# Field-induced gap of a staggered chain: two sources, one vector

## Model and conventions

The setting is a staggered spin chain in a field transverse to the chain. I treat a model chain of that kind: spins 1/2, two alternating sites, every material parameter assumed. The results are the model's.

I take $z$ along the chain, dimensionless spins and $\hbar=1$. The Dzyaloshinskii-Moriya (DM) vector is $(-1)^jD\hat z$ on the bond from $j$ to $j+1$. With $\mathcal J=\sqrt{J^2+D^2}$ and $\tan\alpha=D/J$, the exchange is

$$H_{ex}=\sum_j\Big[J(S^x_jS^x_{j+1}+S^y_jS^y_{j+1})+\mathcal J S^z_jS^z_{j+1}+(-1)^jD(\mathbf S_j\times\mathbf S_{j+1})^z\Big].$$

The slightly larger $zz$ coupling is a premise of the model. The field lies in the $xy$ plane, $\mathbf B=B\mathbf n$ with $\mathbf n=(\cos\psi,\sin\psi)$, and

$$H_Z=\mu_B\sum_j\mathbf B\cdot g_j\mathbf S_j,\qquad g_j=g\,\mathbb 1+(-1)^jg_s\begin{pmatrix}0&1\\1&0\end{pmatrix}$$

in that plane. I take $D$, $g$ and $g_s$ positive.

The assumed parameters are $J=$ 2 meV, $D=$ 0.4 meV, $g=$ 2 and $g_s=$ 0.3. The field is $B=$ 1 T, at $\psi=\pi/2$ unless I say otherwise. Hence $\mathcal J=$ 2.04 meV and $\alpha=$ 0.197 rad.

**Removing the DM term.** I rotate each spin about $z$ by the angle $\eta_j=-(-1)^j\alpha/2$, so that $S^+_j=e^{i\eta_j}\tilde S^+_j$. Since $\eta_{j+1}-\eta_j=(-1)^j\alpha$, the rotation absorbs the phase of every bond:

$$H_{ex}=\mathcal J\sum_j\tilde{\mathbf S}_j\cdot\tilde{\mathbf S}_{j+1}.$$

The price is that a uniform field acquires a staggered part in the rotated frame. The staggered $g$ tensor supplies another. I write the total staggered field energy as $h=c\,\mu_BB$, so the job is to find $c$.

## From staggered field to gap

This part serves both the wrong and the mended route. In the field theory I drop the uniform part of the rotated field. The isotropy of the exchange then makes the gap depend on the length $h$ of the staggered field, whatever its direction.

With the quantisation axis perpendicular to that field, and $[\varphi(x),\partial_y\theta(y)]=i\pi\delta(x-y)$, the chain becomes

$$H=\frac{v}{2\pi}\int dx\left[K(\partial_x\theta)^2+\frac1K(\partial_x\varphi)^2\right]-\lambda h\int dx\,\cos\theta .$$

Here $v$ is the spin velocity, proportional to $\mathcal J$ times the lattice spacing, and $\lambda$ is a positive amplitude. The staggered spin has scaling dimension $K$ along the quantisation axis and $d$ across it, with $Kd=1/4$. Isotropy equates the two and gives $K=1/2$, $d=1/2$.

The marginal coupling of the isotropic chain adds a logarithm. The staggered correlation at zero field falls off as $(\ln r)^{1/2}/r$ at large $r$, so the operator amplitude scales as $r^{-1/2}(\ln r)^{1/4}$. With $\ell=\ln r$, the effective dimension is $1/2-1/(4\ell)$, and the staggered field grows under rescaling as

$$\frac{d\ln h}{d\ell}=2-\left(\frac12-\frac1{4\ell}\right)=\frac32+\frac1{4\ell}.$$

Thus $h(\ell)\propto h\,e^{3\ell/2}\ell^{1/4}$. Growth stops at $\ell^*$, where $h(\ell^*)$ is of order $\mathcal J$, and the soliton mass is of order $\mathcal Je^{-\ell^*}$. Solving for it gives $(h/\mathcal J)^{2/3}(\ell^*)^{1/6}$ up to a constant. For $h\ll\mathcal J$, $\ell^*$ tends to $\frac23\lvert\ln(h/\mathcal J)\rvert$. To leading logarithm,

$$M=\mathcal A\,\mathcal J\left(\frac h{\mathcal J}\right)^{2/3}\left\lvert\ln\frac h{\mathcal J}\right\rvert^{1/6},$$

with one dimensionless constant $\mathcal A$ for all field directions. I leave $\mathcal A$ open and quote the reduced gap $m=M/(\mathcal A\mathcal J)$.

## Attempt: add the two strengths (WRONG)

**This attempt is wrong, and so is its answer.** I keep it because each ingredient looks right on its own.

In the rotated frame the staggered $g$ tensor contributes a field of strength $C=g_s\cos(\alpha/2)$, in units of $\mu_BB$. The DM rotation contributes one of strength $A=g\sin(\alpha/2)$. For the model, $C=$ 0.299 and $A=$ 0.197.

Two sources of one staggered field, so I add them:

$$c_{sum}=C+A\qquad\text{(wrong)}.$$

That gives $c_{sum}=$ 0.496, a staggered field energy of 0.0287 meV and a reduced gap $m_{sum}=$ 0.0742. The field angle $\psi$ has dropped out, so the attempt predicts the same gap all the way round the chain.

## The symptom

I try the formula on a chain whose answer I can find without it. I keep $\psi=\pi/2$ and retune the staggered $g$ tensor to $g_s=g\tan(\alpha/2)$, which is 0.198 here. The Zeeman term becomes

$$H_Z=\mu_BBg\sum_j\left[S^y_j+(-1)^j\tan\frac\alpha2\,S^x_j\right]=\frac{\mu_BBg}{\cos(\alpha/2)}\sum_j\tilde S^y_j .$$

This is a component of the total rotated spin, and it commutes with $H_{ex}$. The retuned chain is an isotropic Heisenberg chain in a uniform field, with no staggered field left.

The uniform field energy is $b=$ 0.116 meV. One magnon on the fully polarised state costs $b-\mathcal J(1-\cos k)$, which is negative at $k=\pi$ when $b<2\mathcal J$. Here $2\mathcal J=$ 4.08 meV, so the chain is below saturation, and the infinite isotropic spin-1/2 chain is gapless there.

My sum nevertheless gives $c_{sum}=2g\sin(\alpha/2)=$ 0.394 and predicts a gap. A formula that opens a gap in a gapless chain has to go.

## The faulty line

The fault is $c_{sum}=C+A$. $C$ and $A$ are lengths of two vectors in the $xy$ plane. Adding lengths assumes that the vectors are parallel for every $\psi$. At $\psi=\pi/2$ they are antiparallel, and I had thrown away that sign.

## Mended derivation

I carry the vectors through. Site $j$ feels $g_j\mathbf n$ in the original frame. In the rotated frame this is turned by $-\eta_j=(-1)^j\alpha/2$:

$$\left[\cos\frac\alpha2+(-1)^j\sin\frac\alpha2\,\hat z\times\right]g_j\mathbf n .$$

I collect the terms proportional to $(-1)^j$. The $g$ tensor sends $\mathbf n$ to its mirror image $(\sin\psi,\cos\psi)$. The DM rotation sends it to the perpendicular $(-\sin\psi,\cos\psi)$. The staggered vector is

$$\mathbf c=C\begin{pmatrix}\sin\psi\\\cos\psi\end{pmatrix}+A\begin{pmatrix}-\sin\psi\\\cos\psi\end{pmatrix}=\begin{pmatrix}(C-A)\sin\psi\\(C+A)\cos\psi\end{pmatrix},$$

and its length is

$$c(\psi)=\sqrt{A^2+C^2+2AC\cos2\psi}.$$

Three consequences follow.

- At $\psi=0$ the two sources add, $c=C+A$. At $\psi=\pi/2$ they subtract, $c=\lvert C-A\rvert$.
- The retuned chain has $C=A$, so $c(\pi/2)=0$ and the symptom is cured.
- Reversing the sign of $g_s$ alone swaps the two directions. Relabelling $j\to j+1$ reverses both $D$ and $g_s$, keeps the product $AC$, and changes nothing. The relative sign is what counts.

At $\psi=\pi/2$ the uniform part of the rotated field points along $y$ and the staggered part along $x$, so the induced field is transverse to the uniform one.

**The spectrum.** For the breathers I use the sine-Gordon model at $K=1/2$, keeping the marginal coupling in the soliton mass alone. Its standard spectrum has solitons and antisolitons of mass $M$, and bound states

$$M_n=2M\sin\frac{n\pi\xi}2,\qquad n<\frac1\xi,\qquad \xi=\frac d{2-d}=\frac1{8K-1}.$$

At $K=1/2$ this gives $\xi=1/3$ and two breathers, $M_1=M$ and $M_2=\sqrt3M$. The first is degenerate with the soliton and the antisoliton.

For the chain at $\psi=\pi/2$ I now find $c=$ 0.101 and a staggered field energy of 0.00587 meV. The reduced levels are $m=m_1=$ 0.0272 and $m_2=$ 0.0471.

## Size of the error

The constant $\mathcal A$ cancels in the ratio of the two gaps:

$$\frac{M_{sum}}M=\left(\frac{c_{sum}}c\right)^{2/3}\left\lvert\frac{\ln(h_{sum}/\mathcal J)}{\ln(h/\mathcal J)}\right\rvert^{1/6}.$$

At 1 T the comparison by field direction is:

| $\psi$ | $c(\psi)$ | $c_{sum}$ | $M_{sum}/M$ |
|---|---|---|---|
| $0$ | 0.496 | 0.496 | 1 |
| $\pi/4$ | 0.358 | 0.496 | 1.23 |
| $\pi/2$ | 0.101 | 0.496 | 2.73 |

In the setting I started from, $\psi=\pi/2$, the slip inflates the staggered field by a factor of 4.88 and the gap by a factor of 2.73. The power 2/3 softens the error, and the logarithm takes off a little more.

Within the same gap law, equal gaps need equal $h$. The gap that the sum promised at 1 T would therefore require 4.88 T along this direction.

Both breathers are inflated by the same factor as the soliton, so $M_2/M_1=\sqrt3$ survives the slip and cannot expose it. Turning the field can: the sum predicts a constant gap, while the mended $c(\psi)$ runs between $C+A$ and $\lvert C-A\rvert$.

$\psi$ runs over half a turn in the plot of the reduced gap, with the field held at 1 T and $J$, $D$, $g$ and $g_s$ at their assumed values. The wrong sum stays at 0.0742 throughout, while the mended gap meets it only at $\psi=0$ and $\psi=\pi$ and dips to 0.0272 at $\psi=\pi/2$.

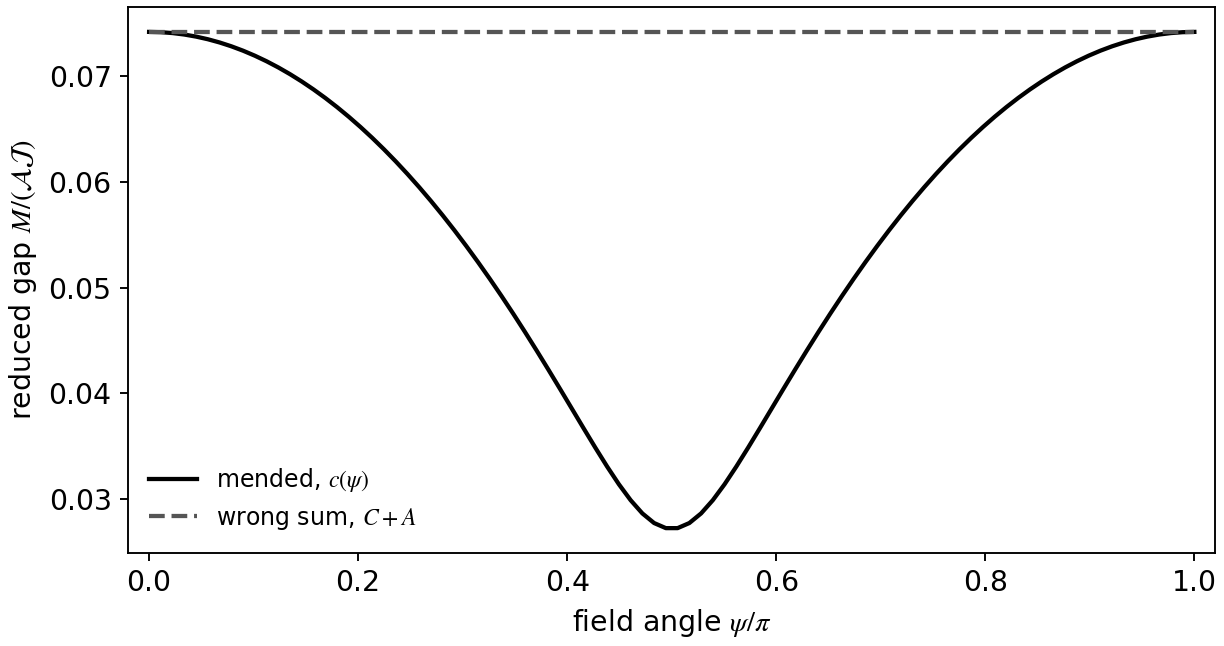

